\section*{Cross-correlation averaging of phase noise: the one-bin model}

Two phase detectors watch the same oscillator, and each adds noise of its own. If the two added noises are independent and have the same spectral density $S_n$, the average of $M$ independent cross-spectra retains a residual of root-mean-square (rms) magnitude $S_n/\sqrt{M}$. The rms instrument floor therefore falls by $5\log_{10}M$ dB. We solve a model with one frequency bin and three noise amplitudes in closed form, compare it with the general statement, and put in numbers for a model 100 MHz quartz crystal oscillator.

\subsection*{Conventions and model}

The oscillator signal is proportional to $\cos[2\pi f_0t+\varphi(t)]$. All spectral densities are one-sided densities of phase, in $\mathrm{rad^2/Hz}$, at an offset $f$ from the carrier frequency $f_0$. A density $S$ is quoted in dBc/Hz as the level
\begin{equation}
L=10\log_{10}\frac{S}{2\ \mathrm{rad^2/Hz}} .
\label{eq:level}
\end{equation}
Angle brackets denote the ensemble mean and a star denotes the complex conjugate.

Both detectors are linear and calibrated to unit gain, so their outputs are $x=\varphi+a$ and $y=\varphi+b$. We take $\varphi$, $a$ and $b$ to be independent, zero-mean, white Gaussian processes with densities $S_c$, $S_n$ and $S_n$. A white process $w$ of one-sided density $S$ has $\langle w(t)w(t')\rangle=(S/2)\,\delta(t-t')$.

Cut the outputs into $M$ non-overlapping records of length $T$ and keep one Fourier bin, with $fT$ a positive integer. The amplitude of $w$ in record $m$ is
\begin{equation}
W_m=\sqrt{\frac{2}{T}}\int_{(m-1)T}^{mT}w(t)\,e^{-2\pi i f t}\,dt .
\end{equation}
Inserting the delta correlation gives
\begin{equation}
\langle W_mW_l^*\rangle=S\,\delta_{ml},\qquad \langle W_mW_l\rangle=0 .
\end{equation}
The amplitudes are thus independent from record to record, and each is a circular Gaussian variable: its real and imaginary parts are independent, with variance $S/2$ each. It follows that $|W_m|^2/S$ is exponentially distributed with unit mean. A sum $G$ of $M$ independent unit exponentials has the gamma density
\begin{equation}
p_G(g)=\frac{g^{M-1}e^{-g}}{\Gamma(M)},\qquad g>0,
\label{eq:gamma}
\end{equation}
whose mean and variance both equal $M$.

Call the amplitudes of $\varphi$, $a$ and $b$ respectively $C_m$, $A_m$ and $B_m$. The whole model is then
\begin{equation}
X_m=C_m+A_m,\qquad Y_m=C_m+B_m,\qquad
Z=\frac{1}{M}\sum_{m=1}^{M}X_mY_m^* ,
\label{eq:model}
\end{equation}
where $Z$ is the averaged cross-spectrum. Products of independent amplitudes have zero mean, so $\langle Z\rangle=S_c$. The single-channel average of $|X_m|^2$ has mean $S_c+S_n$ for every $M$. The channel noise therefore biases a single-channel reading, whereas in the cross-spectrum it contributes to the scatter and leaves the mean unchanged.

\subsection*{The floor in closed form}

We define the residual as the value of $Z$ for a noiseless oscillator, $S_c=0$:
\begin{equation}
Z_0=\frac{1}{M}\sum_{m=1}^{M}A_mB_m^* .
\end{equation}
Hold the $B_m$ fixed. Then $Z_0$ is a linear combination of the $A_m$, hence circular Gaussian, with mean square $S_n^2G/M^2$, where $G=\sum_m|B_m|^2/S_n$. The ratio of $|Z_0|^2$ to this mean square is a unit exponential $E$. Its distribution does not depend on the $B_m$, so $E$ is independent of $G$. Letting the $B_m$ vary again, we have
\begin{equation}
|Z_0|=\frac{S_n}{M}\,u,\qquad u=\sqrt{GE},
\label{eq:factor}
\end{equation}
with $G$ distributed as in Eq.~\eqref{eq:gamma}. At fixed $G=g$ the density of $u$ is $(2u/g)\,e^{-u^2/g}$. Averaging over $g$ gives
\begin{equation}
p(u)=\int_0^\infty\frac{2u}{g}\,e^{-u^2/g}\,p_G(g)\,dg
=\frac{4u^M}{\Gamma(M)}\,K_{M-1}(2u),
\end{equation}
where $K_\nu$ is the modified Bessel function of the second kind. Because $u$ is a product of independent factors, each moment is a product of two gamma integrals:
\begin{equation}
\langle u^k\rangle=\frac{\Gamma(1+k/2)\,\Gamma(M+k/2)}{\Gamma(M)},\qquad k>-2 .
\label{eq:moments}
\end{equation}

For $k=2$ this is $\langle u^2\rangle=M$. The rms floor is therefore, for every $M\ge1$,
\begin{equation}
F_{\mathrm{rms}}=\sqrt{\langle|Z_0|^2\rangle}=\frac{S_n}{\sqrt{M}} .
\label{eq:rms}
\end{equation}
Since $Z_0$ is a spectral density, Eq.~\eqref{eq:level} converts it to decibels with the factor 10. For any measure $F$ of the floor we define the drop $\Delta=10\log_{10}[F(1)/F(M)]$, and obtain
\begin{equation}
\Delta_{\mathrm{rms}}=10\log_{10}\sqrt{M}=5\log_{10}M\quad\text{dB}.
\label{eq:law}
\end{equation}
Each 5 dB costs a factor of ten in the number of records, and so in the acquisition time $MT$.

\subsection*{Mean magnitude and mean decibel reading}

The residual is a random quantity, and different averages of it give different floors. Setting $k=1$ in Eq.~\eqref{eq:moments} gives the mean magnitude,
\begin{equation}
F_{\mathrm{mean}}=\langle|Z_0|\rangle
=S_n\,\frac{\sqrt{\pi}}{2}\,\frac{\Gamma(M+1/2)}{\Gamma(M+1)} .
\label{eq:mean}
\end{equation}
Differentiating Eq.~\eqref{eq:moments} with respect to $k$ at $k=0$ gives $\langle\ln u\rangle=[\psi(M)-\gamma]/2$, where $\psi$ is the digamma function and $\gamma=-\psi(1)$ is Euler's constant. The mean of the decibel readings of $|Z_0|$ is then the level of
\begin{equation}
F_{\mathrm{log}}=\frac{S_n}{M}\exp\frac{\psi(M)-\gamma}{2} .
\end{equation}
For a single record these two floors are $\pi S_n/4$ and $e^{-\gamma}S_n$. Their drops in dB are
\begin{equation}
\Delta_{\mathrm{mean}}=10\log_{10}\frac{\sqrt{\pi}\,\Gamma(M+1)}{2\,\Gamma(M+1/2)},\qquad
\Delta_{\mathrm{log}}=10\log_{10}M-\frac{5\,[\psi(M)+\gamma]}{\ln 10} .
\end{equation}
The table compares the three measures.

\begin{center}
\begin{tabular}{rccccc}
\hline
$M$ & $F_{\mathrm{mean}}/F_{\mathrm{rms}}$ & $F_{\mathrm{log}}/F_{\mathrm{rms}}$ & $\Delta_{\mathrm{rms}}$ (dB) & $\Delta_{\mathrm{mean}}$ (dB) & $\Delta_{\mathrm{log}}$ (dB)\\
\hline
1 & 0.785 & 0.561 & 0 & 0 & 0\\
10 & 0.875 & 0.731 & 5.00 & 4.53 & 3.86\\
100 & 0.885 & 0.747 & 10.00 & 9.48 & 8.76\\
1000 & 0.886 & 0.749 & 15.00 & 14.48 & 13.75\\
\hline
\end{tabular}
\end{center}

As $M\to\infty$, Stirling's formula gives $\sqrt{M}\,\Gamma(M+1/2)/\Gamma(M+1)\to1$ and $\psi(M)-\ln M\to0$. Hence
\begin{equation}
\frac{F_{\mathrm{mean}}}{F_{\mathrm{rms}}}\to\frac{\sqrt{\pi}}{2}=0.886,\qquad
\frac{F_{\mathrm{log}}}{F_{\mathrm{rms}}}\to e^{-\gamma/2}=0.749.
\end{equation}
At large $M$ all three floors thus fall by 5 dB per decade. Counted from a single record, $\Delta_{\mathrm{mean}}$ falls short of $5\log_{10}M$ by an amount that tends to $-10\log_{10}(\sqrt{\pi}/2)=0.52$ dB. For $\Delta_{\mathrm{log}}$ the shortfall tends to $5\gamma/\ln10=1.25$ dB. A test of Eq.~\eqref{eq:law} that starts from $M=1$ must therefore average $|Z_0|^2$ over repeated runs before taking the logarithm.

\subsection*{Comparison with the general statement}

Now drop the Gaussian premise. Let the amplitudes have any distribution with zero mean and finite mean squares $\langle|A_m|^2\rangle=S_a$ and $\langle|B_m|^2\rangle=S_b$. If the two channels are independent of each other, the mean square of the residual factorises:
\begin{equation}
\langle|Z_0|^2\rangle=\frac{1}{M^2}\sum_{m,l}\langle A_mA_l^*\rangle\langle B_m^*B_l\rangle .
\label{eq:double}
\end{equation}
If the records are also independent, the terms with $m\ne l$ vanish and each of the $M$ diagonal terms equals $S_aS_b$. Thus
\begin{equation}
F_{\mathrm{rms}}=\sqrt{\frac{S_aS_b}{M}} ,
\label{eq:general}
\end{equation}
which for $S_a=S_b=S_n$ coincides with Eq.~\eqref{eq:rms} at every $M$. Markov's inequality applied to $|Z_0|^2$ shows that the probability of $|Z_0|\ge\lambda F_{\mathrm{rms}}$ is at most $1/\lambda^2$ for any $\lambda>0$. In this sense the residual of a single run is of order $S_n/\sqrt{M}$.

The mean magnitude does depend on the distribution. As an example, let each $A_m$ and $B_m$ take the two values $\pm\sqrt{S_n}$ with equal probability, and take $M=2$. Then $Z_0$ equals $-S_n$, $0$ or $S_n$ with probabilities $1/4$, $1/2$ and $1/4$. Its rms value is $S_n/\sqrt{2}$, as Eq.~\eqref{eq:general} requires. Its mean magnitude is $S_n/2$, while Eq.~\eqref{eq:mean} gives $3\pi S_n/16=0.589\,S_n$ for Gaussian noise. The rms law carries over from the one-bin Gaussian model to the general case, and the prefactor of the mean magnitude belongs to the model.

\subsection*{The model with oscillator noise}

Return to Eq.~\eqref{eq:model} with Gaussian amplitudes and $S_c>0$. At fixed $C_m$, the quantities $|X_m|^2$ and $|Y_m|^2$ are independent, each with mean $|C_m|^2+S_n$. Using $\langle|C_m|^4\rangle=2S_c^2$, we find $\langle|X_mY_m^*|^2\rangle=(S_c+S_n)^2+S_c^2$. The double sum for $|Z|^2$ contains $M$ such terms and $M(M-1)$ terms of mean $S_c^2$, so
\begin{equation}
\langle|Z|^2\rangle=S_c^2+\frac{(S_c+S_n)^2}{M} .
\label{eq:reading}
\end{equation}
The rms magnitude of $Z$ thus exceeds $S_c$ at every finite $M$. The real part $\mathrm{Re}\,Z$ has mean $S_c$ and is an unbiased estimator.

To find its distribution, form the sum and difference amplitudes $U_m=(X_m+Y_m)/2$ and $V_m=(X_m-Y_m)/2$, for which
\begin{equation}
\mathrm{Re}(X_mY_m^*)=|U_m|^2-|V_m|^2 .
\end{equation}
Their mean squares are $S_c+S_n/2$ and $S_n/2$. Because the two channels have equal noise, $\langle U_mV_m^*\rangle=0$, and these jointly circular Gaussian variables are independent. Therefore
\begin{equation}
\mathrm{Re}\,Z=\frac{(S_c+S_n/2)\,G_1-(S_n/2)\,G_2}{M},
\label{eq:real}
\end{equation}
where $G_1$ and $G_2$ are independent and each follows Eq.~\eqref{eq:gamma}. The variance of $\mathrm{Re}\,Z$ is
\begin{equation}
\sigma^2=\frac{S_c^2+S_cS_n+S_n^2/2}{M} .
\label{eq:var}
\end{equation}
For $S_c=0$ this gives $\sigma=S_n/\sqrt{2M}$, which lies 1.51 dB below $F_{\mathrm{rms}}$ and has the same dependence on $M$. With the noise ratio $r=S_n/S_c$, a relative standard deviation $\sigma/S_c\le\epsilon$ requires
\begin{equation}
M\ge\frac{1+r+r^2/2}{\epsilon^2} .
\label{eq:need}
\end{equation}

By Eq.~\eqref{eq:real}, the estimate is negative when $G_1/(G_1+G_2)<q$, where $q=r/[2(1+r)]$. This ratio of gamma variables follows the beta distribution with both parameters equal to $M$. The probability of a negative estimate, which has no level in dBc/Hz, is therefore
\begin{equation}
P_-=\frac{\Gamma(2M)}{\Gamma(M)^2}\int_0^q[s(1-s)]^{M-1}\,ds .
\label{eq:neg}
\end{equation}

\subsection*{Numbers for a 100 MHz oscillator}

We describe the quartz crystal oscillator by an assumed white phase-noise level of $-175$ dBc/Hz and each channel by an assumed level of $-160$ dBc/Hz, so that $r=31.6$. The results below belong to this model. We read the bin at $f=100$ kHz with records of length $T=10$ ms. In the table, the floor is the level of Eq.~\eqref{eq:rms}, the reading is the level of the square root of Eq.~\eqref{eq:reading}, and the last column follows from Eq.~\eqref{eq:var}.

\begin{center}
\begin{tabular}{rrccc}
\hline
$M$ & $MT$ (s) & floor (dBc/Hz) & reading (dBc/Hz) & $\sigma/S_c$\\
\hline
1 & 0.01 & $-160.0$ & $-159.9$ & 23.1\\
10 & 0.1 & $-165.0$ & $-164.8$ & 7.30\\
100 & 1 & $-170.0$ & $-169.7$ & 2.31\\
1000 & 10 & $-175.0$ & $-173.4$ & 0.730\\
10000 & 100 & $-180.0$ & $-174.8$ & 0.231\\
\hline
\end{tabular}
\end{center}

The floor reaches the oscillator's level at $M=r^2=1000$. At that point the rms reading is still 1.57 dB too high, and by Eq.~\eqref{eq:neg} the real part is negative with probability 8.5\,\%. To reach $\epsilon=0.1$, Eq.~\eqref{eq:need} asks for 53263 records, or 533 s of data. With both channels quieter by 10 dB, the same precision takes 917 records, or 9.2 s.

The levels of the rms reading and of the rms floor are plotted against $M$, with the oscillator held at $-175$ dBc/Hz and each channel at $-160$ dBc/Hz. For $M\ll r^2$ the reading follows the floor down by 5 dB per decade and mainly measures the channel noise. Near $M=r^2=1000$ the two curves part: the floor keeps falling, while the reading approaches the oscillator's level from above.

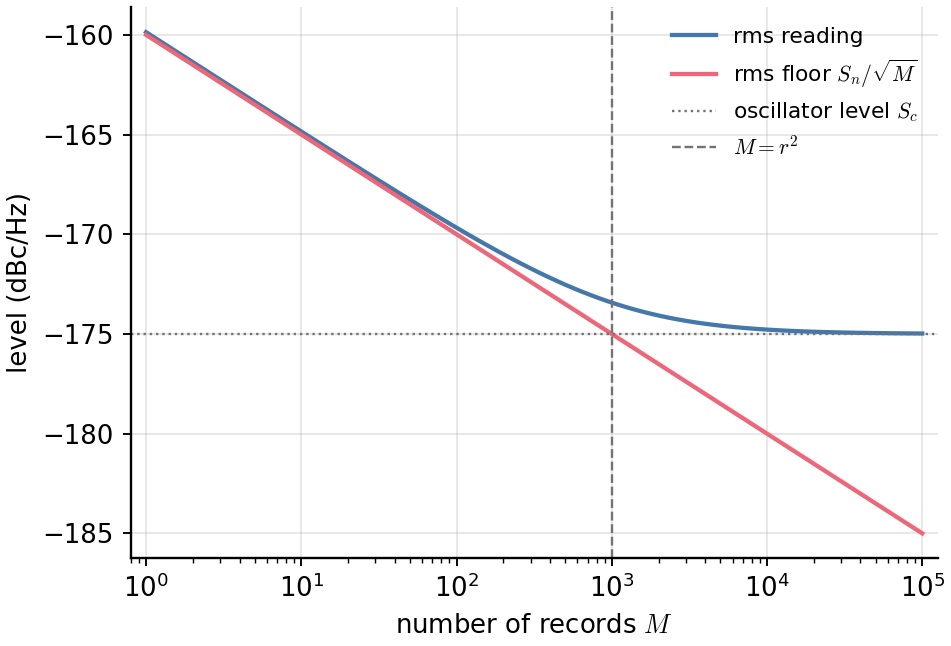

\subsection*{The two independence premises}

The law in Eq.~\eqref{eq:law} rests on independent records and independent channels. Suppose first that the records are correlated, with $\langle A_mA_l^*\rangle=\langle B_mB_l^*\rangle=S_n\rho_{ml}$ and $\rho_{mm}=1$, while the channels remain independent. Equation~\eqref{eq:double} then gives
\begin{equation}
F_{\mathrm{rms}}=\frac{S_n}{\sqrt{M_{\mathrm{eff}}}},\qquad
M_{\mathrm{eff}}=\frac{M^2}{\sum_{m,l}|\rho_{ml}|^2}\le M ,
\end{equation}
and the floor falls by $5\log_{10}M_{\mathrm{eff}}$ dB. For $M$ copies of the same record, $M_{\mathrm{eff}}=1$ and the floor does not fall.

Suppose instead that the channels share a disturbance of density $S_d$, independent of the other amplitudes, which enters $X_m$ as $D_m$ and $Y_m$ as $\pm D_m$. Then
\begin{equation}
\langle Z\rangle=S_c\pm S_d
\end{equation}
for every $M$, so averaging does not remove it. For an assumed disturbance at $-180$ dBc/Hz, the mean cross-spectrum of the model oscillator lies 1.19 dB above the true level when the signs agree and 1.65 dB below it when they are opposite.